# Distance laws for Förster transfer to extended sets of acceptors

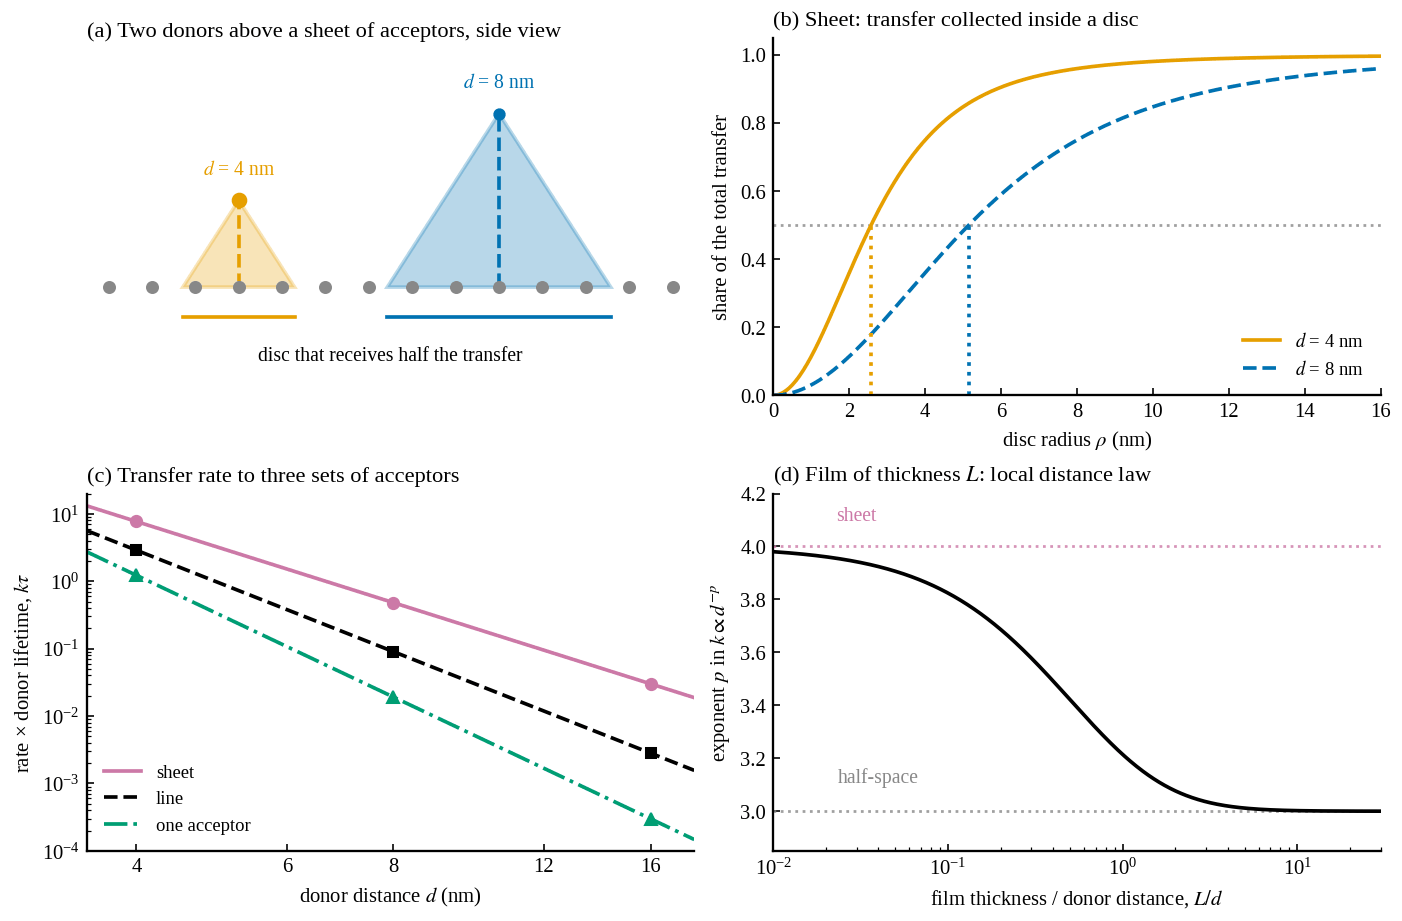

**One pair.** Averaged over dipole orientations, a donor transfers its energy to one acceptor at distance $r$ at a rate $k$ given by $k\tau=(R_0/r)^6$, where $\tau$ is the donor lifetime without acceptors and $R_0$ the Förster radius. The curves use a model dye pair with $R_0^6=5020\ \mathrm{nm}^6$. The acceptors are independent, so their rates add. They are treated as a continuum, within the near zone of the donor.

**A length scale in the sheet.** For a donor at height $d$, an acceptor at lateral distance $\rho$ has $r^2=d^2+\rho^2$. Integrating over rings, the share of the transfer collected inside radius $\rho$ is

$$1-\frac{d^4}{(d^2+\rho^2)^2}.$$

Only $\rho/d$ enters. In (b), take the radius where each vertical dotted line meets the axis and divide it by that donor's $d$: the two quotients agree. This is why the triangles in (a) are similar. The receiving disc has no size of its own; the donor's height sets it.

**From disc to exponent.** Double $d$. Every acceptor in the correspondingly enlarged disc is now twice as far away and receives $2^6=64$ times less, but the disc holds four times as many. The sheet rate therefore falls by $64/4=16$, which is $d^{-4}$. On a line the receiving segment only doubles, so the rate falls by 32, which is $d^{-5}$. These are the steps between successive markers in (c).

The vertical gaps in (c) count acceptors. At 8 nm the sheet marker lies near 0.48 and the single-acceptor marker near 0.019, so the sheet acts like about 25 acceptors placed directly below the donor. Repeat the division at 16 nm and the number has grown fourfold, as the disc area requires.

**A second length.** A half-space is a stack of sheets, and integrating $\zeta^{-4}$ over depth from $\zeta=d$ gives $d^{-3}$. A film of thickness $L$ stops at $d+L$:

$$k\propto d^{-3}-(d+L)^{-3}.$$

With two lengths present, no single power law holds, and (d) shows the local exponent $p=-\,d\ln k/d\ln d$. Withdrawing a donor from a given film means moving left along this curve, from half-space towards sheet.

The approach to 3 is slower than the energy budget suggests. At $L=d$ the film already takes $1-2^{-3}=7/8$ of the half-space transfer, yet the curve is still visibly above the lower dotted line. The missing eighth comes from acceptors beyond the back face, and its local exponent is only $3d/(d+L)=1.5$. Removing such a slowly varying part steepens what remains:

$$p=\frac{3-\tfrac18\times1.5}{7/8}\approx3.21.$$

A fitted exponent between 3 and 4 can thus come from film thickness alone, with every pair still obeying $r^{-6}$.